Dear colleague,

The three-line argument below, which clears your phosphorus donor electron for fault tolerance, is **wrong**.

Model the spin as a two-level system with Pauli matrices $X,Y,Z$. Assume that the sole error of your $\pi$ pulse about $x$ is a fixed over-rotation $U=e^{-i\theta X/2}$, with $0\le\theta\le\pi$ and channel $\mathcal E(\rho)=U\rho U^\dagger$. Take your benchmarked $r$ = 0.0001 to be its infidelity, averaged uniformly over pure states.

Suppose a fault-tolerance theorem requires $\epsilon<\epsilon_{\rm th}$, with an assumed threshold of 0.001. Here $\epsilon=\tfrac12\|\mathcal E-\mathrm{id}\|_\diamond$ is the largest trace distance $\tfrac12\|\rho'-\rho\|_1$ between actual and ideal outputs, allowing inputs entangled with a reference.

**The wrong attempt**

1. Benchmarking gives an error per gate $r$.
2. The theorem's error per gate is therefore $\epsilon=r$.
3. The gate thus lies below threshold by a factor of 10. **(Wrong.)**

**The symptom**

A pure state with $m=\langle X\rangle$ has $\langle U\rangle=\cos(\theta/2)-im\sin(\theta/2)$, so its infidelity is

$$1-|\langle U\rangle|^2=(1-m^2)\sin^2(\theta/2).\tag{1}$$

The Bloch-sphere average of $m^2$ is $1/3$, giving

$$r=\tfrac23\sin^2(\theta/2),\tag{2}$$

so your $\theta$ is 0.0245 rad.

Now apply $n$ = 20 pulses to a spin pointing up along $z$. Ideal pulses restore it, since $n$ is even; yours leave it flipped with probability $\sin^2(n\theta/2)$ = 0.0588. By the triangle inequality and the contractivity of trace distance, $n$ gates shift any outcome probability by at most $n\epsilon$. Line 2 would cap the flip probability at 0.0020, which it exceeds 29-fold.

**The faulty line**

Line 2 equates an average infidelity with a worst-case distance. Expand the channel:

$$\mathcal E(\rho)=\cos^2\tfrac\theta2\,\rho+\sin^2\tfrac\theta2\,X\rho X-\tfrac i2\sin\theta\,[X,\rho].$$

The commutator term has zero expectation in a pure input state, so it contributes nothing to $r$. Yet it moves the state at first order in $\theta$, whereas $r$ is of second order.

**The mended derivation**

By convexity, it suffices to maximise over pure states of spin and reference. The trace distance between two pure states is the square root of their infidelity. Equation (1) still holds with $U$ and $X$ acting on the spin alone, so the distance is $\sqrt{1-m^2}\,\sin(\theta/2)$. This peaks at $m=0$, and (2) gives

$$\boxed{\epsilon=\sin(\theta/2)=\sqrt{3r/2}.}$$

Compare a Pauli error, which applies $X$, $Y$ or $Z$ with total probability $p$. Each is a $\pi$ rotation, so (2) gives $r=2p/3$. Convexity bounds the distance by $p$, and a Bell state attains the bound because each of the three sends it to an orthogonal state. Hence

$$\epsilon_{\rm Pauli}=p=3r/2.$$

**The size of the error**

In this model your gate has $\epsilon$ = 0.0122, so line 2 understates it by a factor of 122. The mended cap, $n\epsilon$ = 0.245, accommodates the flip probability.

The gap between the over-rotation's true error and line 2 widens as the gate improves: with $\epsilon$ plotted against $r$ on logarithmic axes, the over-rotation has slope $1/2$, while line 2 and the Pauli error have slope 1. At your $r$ = 0.0001, only the over-rotation lies above the assumed threshold of 0.001, and it does not drop below until $r$ falls to 6.7 × 10⁻⁷.

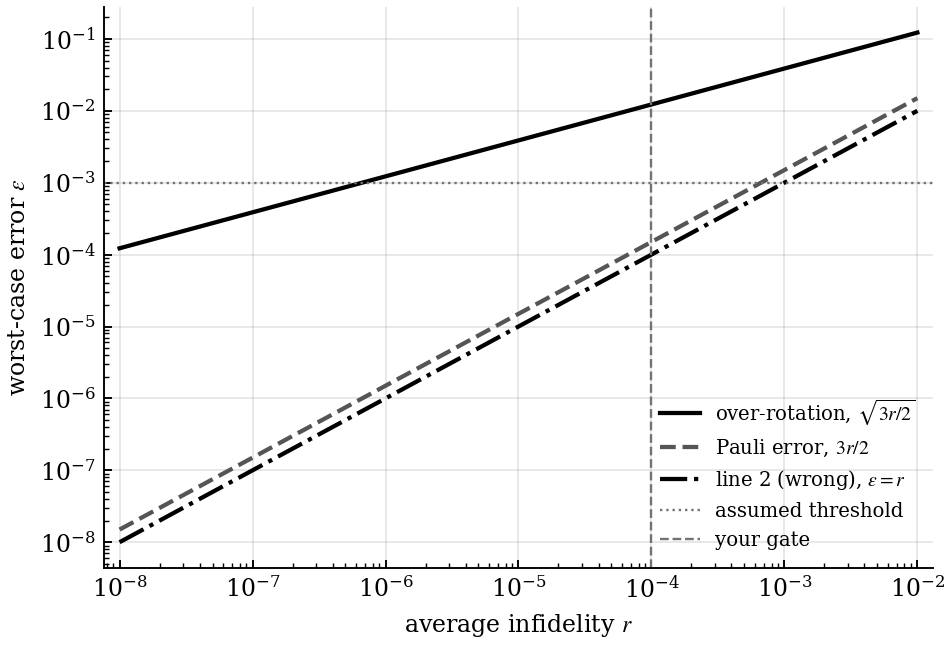

A Pauli error with the same $r$ has $\epsilon_{\rm Pauli}$ = 1.5 × 10⁻⁴, smaller by a factor of 81.6, and meets the assumed threshold. Your over-rotation is 12.2 times that threshold, so the theorem gives no guarantee for it. To meet the theorem's condition you need $\theta<2\arcsin\epsilon_{\rm th}$ = 0.0020 rad, or equivalently $r<\tfrac23\epsilon_{\rm th}^2$ = 6.7 × 10⁻⁷.

Best regards